## Scales of the polarization potential, the s-wave limit and the Langevin rate

An ion of charge $e$ and mass $m_i$ collides with a neutral atom of mass $m_a$ in field-free space. The ion is treated as a point charge, the atom as a particle with an isotropic static polarizability and no permanent multipole moments. The relative motion is nonrelativistic, with reduced mass $\mu=m_im_a/(m_i+m_a)$ and energy $E=\hbar^2k^2/2\mu=\mu v^2/2$. SI units are used, and stationary states carry the time factor $e^{-iEt/\hbar}$.

The interaction is taken to be the polarization potential at all distances $r$ greater than a core radius $r_0$. The interior is represented by a boundary condition, which is reflecting in Problem 3 and absorbing in Problems 4 to 6. A cross section $\sigma$ defines the rate coefficient $K=\sigma v$. If collisions are independent two-body events, one ion in a gas of atoms of number density $n$ undergoes $nK$ events per unit time.

### Problem 1. The length and energy scales

In a field $\mathcal E$ the atom acquires the dipole moment $p=4\pi\varepsilon_0\alpha_v\mathcal E$, where $\alpha_v$ is its polarizability volume. Show that the interaction has the form $V=-C_4/r^4$. Find units of length and energy that remove $\mu$ and $C_4$ from the radial Schrödinger equation.

**Solution.** The field of the ion at the atom is $\mathcal E=e/(4\pi\varepsilon_0r^2)$. Raising the field from zero to this value changes the energy of the atom by

$$
V=-\int_0^{\mathcal E}4\pi\varepsilon_0\alpha_v\,\mathcal E'\,d\mathcal E'=-\frac{C_4}{r^4},\qquad C_4=\frac{\alpha_ve^2}{8\pi\varepsilon_0}. \tag{1}
$$

In this convention the factor $1/2$ of the induction energy is contained in $C_4$.

Write the wave function of partial wave $l$ as $u(r)Y_{lm}/r$. The radial function obeys

$$
-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+\left[\frac{\hbar^2l(l+1)}{2\mu r^2}-\frac{C_4}{r^4}\right]u=Eu .
$$

Put $r=R^*x$ and divide by $E^*=\hbar^2/(2\mu R^{*2})$. The coefficient of the attractive term becomes $2\mu C_4/(\hbar^2R^{*2})$, and it equals one for

$$
R^*=\frac{\sqrt{2\mu C_4}}{\hbar},\qquad E^*=\frac{\hbar^2}{2\mu R^{*2}}=\frac{\hbar^4}{4\mu^2C_4}=\frac{C_4}{R^{*4}}. \tag{2}
$$

With $q=kR^*$, so that $q^2=E/E^*$, the equation reads

$$
\frac{d^2u}{dx^2}+\left[q^2-\frac{l(l+1)}{x^2}+\frac1{x^4}\right]u=0. \tag{3}
$$

The last form of $E^*$ in (2) shows that $R^*$ is the distance at which the magnitude of the potential equals the kinetic energy $\hbar^2/(2\mu r^2)$ of a wave with wave number $1/r$. Since (3) contains neither $\mu$ nor $C_4$, two ion–atom pairs with the same scaled boundary condition have the same scattering solutions in these units. From here on we assume $r_0\ll R^*$.

### Problem 2. The centrifugal barrier and the s-wave limit

Find the position and height of the barrier in each partial wave. Below which energy is every partial wave with $l\ge1$ classically excluded from the core?

**Solution.** In units of $E^*$ the effective potential in (3) is

$$
U_l(x)=\frac{l(l+1)}{x^2}-\frac1{x^4}.
$$

For $l=0$ it rises monotonically to zero and has no barrier. For $l\ge1$ its derivative, $-2l(l+1)/x^3+4/x^5$, changes from positive to negative at $x^2=2/[l(l+1)]$. At this maximum the two terms of $U_l$ are $[l(l+1)]^2/2$ and $-[l(l+1)]^2/4$. The barrier therefore has the position and height

$$
r_l=R^*\sqrt{\frac{2}{l(l+1)}},\qquad E_l=\frac{[l(l+1)]^2}{4}\,E^*, \tag{4}
$$

provided that $r_l>r_0$.

The p-wave barrier lies at $r_1=R^*$ and has the height $E_1=E^*$. The d-wave barrier has the height $9E^*$. Because $U_l(1)\ge1$ for every $l\ge1$, all these partial waves meet a classically forbidden region around $r=R^*$ when $E<E^*$, while the s wave meets none. The energy $E^*$ is accordingly called the s-wave limit.

The s wave is attracted at every distance, while the p-wave barrier just reaches $E^*$ at $r=R^*$ and the d-wave barrier rises to $9E^*$ farther in, at $r=R^*/\sqrt3$. The curves are the effective potentials $U_l$ for $l=0$, $1$ and $2$. In these units they are the same for every ion–atom pair outside its core.

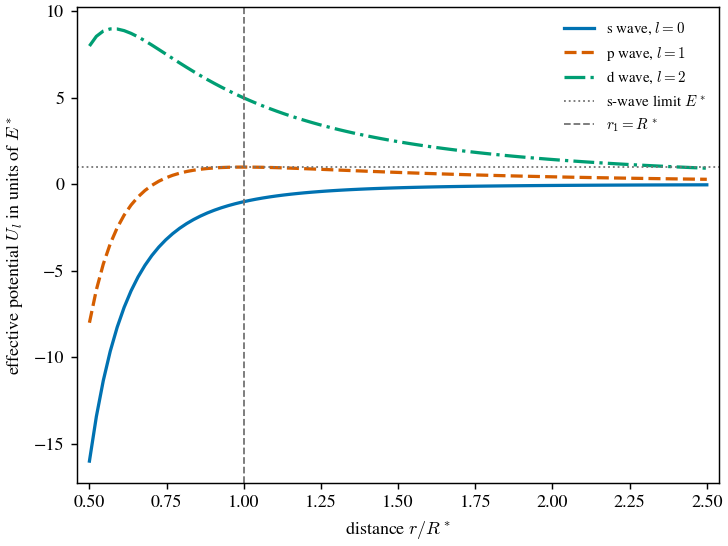

### Problem 3. The zero-energy solution and the scattering length

(a) Solve (3) for $l=0$ and $E=0$ with a reflecting core. Find the scattering length $a$, defined by $u\propto r-a$ at large $r$.

(b) Specialize to a hard wall at $r_0$, and count the bound s states.

(c) Find the median of $|a|$ if the phase of the solution is uniformly distributed.

**Solution.** (a) Set $y=1/x$ and $u=xf(y)$. Then $du/dx=f-yf'$ and $d^2u/dx^2=y^3f''$, while $u/x^4=y^3f$. Equation (3) becomes $f''+f=0$. A reflecting core carries no net flux, so $f$ can be chosen real. Up to normalization,

$$
u(r)=r\sin\!\left(\frac{R^*}{r}+\varphi\right). \tag{5}
$$

No term of the zero-energy equation has been dropped, so (5) is its exact solution for $r>r_0$. The phase $\varphi$ is fixed modulo $\pi$ by the boundary condition at the core.

Expanding in $R^*/r$ gives

$$
u=r\sin\varphi+R^*\cos\varphi-\frac{R^{*2}}{2r}\sin\varphi+\dots
$$

The first two terms are $\sin\varphi\,(r+R^*\cot\varphi)$, and the rest vanish as $r\to\infty$. Hence

$$
a=-R^*\cot\varphi. \tag{6}
$$

As $\varphi$ runs from $0$ to $\pi$, the scattering length takes every real value. The long-range potential supplies the unit $R^*$, and the core decides the sign and the size of $a/R^*$.

(b) The condition $u(r_0)=0$ requires $\varphi=-R^*/r_0$ modulo $\pi$, so that

$$
a=R^*\cot\frac{R^*}{r_0}.
$$

The nodes outside the wall lie at $R^*/r=R^*/r_0-j\pi$, for those $j=1,2,\dots$ that leave the right side positive. By Sturm's oscillation theorem their number equals the number of bound s states. When $R^*/(\pi r_0)$ is not an integer, this number is

$$
N_b=\left\lfloor\frac{R^*}{\pi r_0}\right\rfloor. \tag{7}
$$

The scattering length diverges at each wall position where $N_b$ changes by one. An outward displacement $\delta r_0$ of the wall takes $a$ through one full cycle when $R^*/r_0-R^*/(r_0+\delta r_0)=\pi$, that is, for

$$
\delta r_0=\frac{\pi r_0^2}{R^*-\pi r_0}. \tag{8}
$$

For $r_0\ll R^*$ this is a small fraction, approximately $\pi r_0/R^*$, of the core radius.

(c) By (6), $|a|<R^*$ holds for $\pi/4<\varphi<3\pi/4$, which is half of the interval from $0$ to $\pi$. For a uniformly distributed phase the median of $|a|$ is therefore $R^*$.

### Problem 4. Classical capture

Treat the relative motion classically, and count a trajectory as captured if it reaches $r_0$. Find the capture cross section and rate coefficient, and the range of energies in which they are independent of $r_0$.

**Solution.** A trajectory with impact parameter $b$ has the angular momentum $\mu vb$. Energy conservation gives

$$
E=\frac{\mu\dot r^2}{2}+\frac{Eb^2}{r^2}-\frac{C_4}{r^4}.
$$

The last two terms form an effective potential with its maximum at $r^2=2C_4/(Eb^2)$, where its value is $E^2b^4/(4C_4)$. The trajectory passes over the maximum if this value is less than $E$, that is, for $b<b_c$. The critical impact parameter and the position of the maximum at $b=b_c$ are

$$
b_c=\left(\frac{4C_4}{E}\right)^{1/4},\qquad r_c=\left(\frac{C_4}{E}\right)^{1/4}=\frac{b_c}{\sqrt2}. \tag{9}
$$

A trajectory with $b<b_c$ has no turning point and reaches the core. At $r=r_c$ the effective potential equals $E(2b^2/b_c^2-1)$, so a trajectory with $b>b_c$ turns back outside $r_c$. The capture condition is thus independent of the core as long as $r_c>r_0$, or

$$
E<E_{\max}=\frac{C_4}{r_0^4}=E^*\left(\frac{R^*}{r_0}\right)^4. \tag{10}
$$

In this range the cross section is

$$
\sigma_L=\pi b_c^2=2\pi\sqrt{\frac{C_4}{E}}.
$$

Multiplication by $v=\sqrt{2E/\mu}$ cancels the energy and gives the Langevin rate coefficient,

$$
K_L=2\pi\sqrt{\frac{2C_4}{\mu}}=\frac{2\pi\hbar R^*}{\mu}. \tag{11}
$$

The second form follows from (2), and $\hbar$ cancels in it. Since $K_L$ does not depend on $E$, its average over any distribution of collision energies within the range (10) is again $K_L$.

### Problem 5. From partial waves to the Langevin rate

Let $P_l$ be the fraction of the incoming flux in partial wave $l$ that the core absorbs. Define a step model by $P_l=1$ if $E$ exceeds the barrier of that wave and $P_l=0$ otherwise, with $P_0=1$. For $E<E_{\max}$, find the rate coefficient of this model and bound its deviation from $K_L$.

**Solution.** The partial-wave expansion of the absorption cross section is $\sigma=(\pi/k^2)\sum_l(2l+1)P_l$. Multiply by $v=\hbar k/\mu$ and use $k=q/R^*$ together with (11):

$$
\frac{K}{K_L}=\frac1{2q}\sum_{l=0}^\infty(2l+1)P_l. \tag{12}
$$

By (4), the condition $E>E_l$ is equivalent to $l(l+1)<2q$. It is met by the $N$ partial waves $l=0,\dots,N-1$, where

$$
N(N-1)<2q\le N(N+1),\qquad N=\left\lceil\sqrt{2q+\tfrac14}-\tfrac12\right\rceil. \tag{13}
$$

The brackets denote rounding up to an integer. The barriers of these waves lie at $r_l>R^*/\sqrt q=r_c$, and hence outside the core.

The sum of the first $N$ odd numbers is $N^2$, so the step model gives

$$
\frac{K_{\rm step}}{K_L}=\frac{N^2}{2q}. \tag{14}
$$

For $E>E^*$ we have $N\ge2$, and the two inequalities in (13) yield

$$
\frac{N}{N+1}\le\frac{K_{\rm step}}{K_L}<\frac{N}{N-1}. \tag{15}
$$

The ratio jumps above one each time a new partial wave opens, and it falls below one before the next opens. Its deviation from one is less than $1/(N-1)$.

For large $q$, (13) gives $N\simeq\sqrt2\,(E/E^*)^{1/4}$. The step model therefore approaches the energy-independent Langevin rate in the range

$$
E^*\ll E<E_{\max},
$$

with an error bound that decreases as $(E/E^*)^{-1/4}$. Just above $E^*$, where $N=2$ and $q$ is close to one, (14) still gives nearly $2K_L$.

### Problem 6. Capture at threshold

Replace the step model by the solution of (3). Let $r_0/R^*\to0$, and let the core absorb completely, so that the wave at small $r$ travels purely inward. Find each $P_l$ to leading order for $q\ll1$, and the limit of $K$ as $E\to0$.

**Solution.** For $x\ll1/q$ the energy term of (3) can be dropped to leading order, and for $x\gg1$ the polarization term can be dropped. When $q\ll1$ the two regions overlap in $1\ll x\ll1/q$, where the solutions are matched.

*Inner region.* With $q=0$ and $y=1/x$, equation (3) becomes

$$
y^2\frac{d^2u}{dy^2}+2y\frac{du}{dy}+\left[y^2-l(l+1)\right]u=0,
$$

which is the spherical Bessel equation. Take the solution $u=A\,h_l^{(1)}(y)$, where $h_l^{(1)}=j_l+in_l$ is the spherical Hankel function. Denote complex conjugation by a bar. The Wronskian $j_ln_l'-n_lj_l'=1/y^2$ and the relation $d/dr=-(y^2/R^*)\,d/dy$ give the radial flux

$$
J=\frac{\hbar}{\mu}\,\mathrm{Im}\!\left(\bar u\,\frac{du}{dr}\right)=-\frac{\hbar|A|^2}{\mu R^*}.
$$

The flux is negative, and at small $r$ the solution is proportional to $re^{iR^*/r}$. It is thus the purely inward wave that the boundary condition demands. In the overlap region $y$ is small, and

$$
u\simeq-iA\,(2l-1)!!\;x^{l+1},
$$

with the convention $(-1)!!=1$.

*Outer region.* Write $u$ as the regular free wave $qx\,j_l(qx)$ plus an outgoing wave. At large distance the regular wave becomes $\sin(kr-l\pi/2)$. Its incoming part has an amplitude of modulus $1/2$ and carries an inward flux of magnitude $\hbar k/(4\mu)$.

In the overlap region the outgoing wave varies as $(qx)^{-l}$. The inner solution is dominated there by the growing power $x^{l+1}$, so the amplitude of the outgoing wave must vanish as $q\to0$. To leading order this leaves

$$
u\simeq\frac{(qx)^{l+1}}{(2l+1)!!}.
$$

*Matching.* Equating the coefficients of $x^{l+1}$ gives $|A|=q^{l+1}/[(2l-1)!!\,(2l+1)!!]$. The ratio of absorbed to incoming flux is $4|A|^2/q$, so that

$$
P_l\simeq\frac{4\,q^{2l+1}}{\left[(2l-1)!!\,(2l+1)!!\right]^2}. \tag{16}
$$

In particular, $P_0\simeq4q$ and $P_1\simeq4q^3/9$. The s wave has no barrier, yet its absorption probability tends to zero with $q$: the attractive potential reflects the rest of the incoming flux.

Insert (16) into (12). Partial wave $l$ contributes a term proportional to $q^{2l}$, so the s-wave term is the one that survives at threshold:

$$
\lim_{E\to0}K=2K_L=\frac{4\pi\hbar R^*}{\mu}. \tag{17}
$$

To leading order the ratio of the p-wave to the s-wave contribution is $3P_1/P_0\simeq q^2/3=E/(3E^*)$. Capture is therefore dominated by the s wave for $E\ll E^*$, with tunnelling through the barriers included.

The factor two in (17) can be checked directly. The zero-energy s wave $\psi=e^{iR^*/r}$ has unit density at infinity and an inward current density $\hbar R^*/(\mu r^2)$. The flux through a sphere of any radius is $4\pi\hbar R^*/\mu$, in agreement with (17).

### Problem 7. A model of $^{88}\mathrm{Sr}^+$ with $^{87}\mathrm{Rb}$

Take the masses $m_i$ = 88 amu and $m_a$ = 87 amu. For the model atom assume a polarizability volume of 320 $a_0^3$, where $a_0$ is the Bohr radius, and assume a core radius $r_0$ = 2 nm. All the results below belong to the model with these two assumed parameters.

(a) Find $C_4$, $R^*$, $E^*$ and the two lowest barriers.

(b) For a hard wall, find the number of bound s states and the displacement of the wall that takes $a$ through a full cycle.

(c) For an absorbing core, find $K_L$ and the threshold rate coefficient. Find the capture rate of one ion at the atom density $n$ = 10¹² cm$^{-3}$.

(d) Evaluate the step model at $E/k_B$ = 1, 30 and 1000 μK. Above which energy does (15) guarantee agreement with $K_L$ to within a tenth?

**Solution.** (a) The reduced mass is 43.7 amu. With the hartree $E_h=e^2/(4\pi\varepsilon_0a_0)$, equation (1) reads $C_4=\tfrac12(\alpha_v/a_0^3)E_ha_0^4$, which is 160 $E_ha_0^4$. Equation (2) then gives

- $R^*$ = 267 nm, or 5050 $a_0$;
- $E^*/k_B$ = 77.6 nK.

The ratio $R^*/r_0$ is 134, so the premise $r_0\ll R^*$ is met. The p-wave barrier lies at $R^*$, and its height $E^*$ is the s-wave limit of the model. By (4) the d-wave barrier lies at 154 nm and has the height $E_2/k_B$ = 698 nK.

(b) Equation (7) gives 42 bound s states. By (8), moving the wall outward by 0.0481 nm, or 2.4 percent of its radius, takes the scattering length through all real values. The masses and the polarizability thus leave $a$ undetermined. For a uniformly distributed phase, the median of $|a|$ is 267 nm.

(c) Equations (11) and (17) give

- $K_L$ = 2.44 × 10⁻⁹ cm³/s;
- $K(E\to0)=2K_L$ = 4.88 × 10⁻⁹ cm³/s.

In the Langevin range the capture rate of one ion is $nK_L$ = 2440 s$^{-1}$, and the mean time to capture is 4.10 × 10⁻⁴ s. At threshold the rate is twice as large and the time half as long.

(d) With $q=\sqrt{E/E^*}$, equations (9), (13) and (14) give the following values.

| $E/k_B$ (μK) | $E/E^*$ | $b_c$ (nm) | $N$ | $K_{\rm step}/K_L$ |
|---|---|---|---|---|
| 1 | 12.9 | 200 | 3 | 1.25 |
| 30 | 387 | 85.3 | 6 | 0.915 |
| 1000 | 1.29 × 10⁴ | 35.5 | 15 | 0.991 |

All three energies lie above $E^*$ and below the limit (10), which is $E_{\max}/k_B$ = 24.8 K. Each ratio lies within the bounds (15).

The bound $1/(N-1)$ is at most a tenth for $N\ge11$, which requires the partial wave $l=10$ to be open. By (4) this happens above $E_{10}$ = 3025 $E^*$, or $E_{10}/k_B$ = 235 μK. From this energy up to $E_{\max}$, the step model of $^{88}\mathrm{Sr}^+$ with $^{87}\mathrm{Rb}$ captures at the Langevin value of 2.44 × 10⁻⁹ cm³/s to within a tenth. For $E/k_B$ far below 77.6 nK, the wave solution with a completely absorbing core gives s-wave capture with a rate coefficient that tends to twice this value.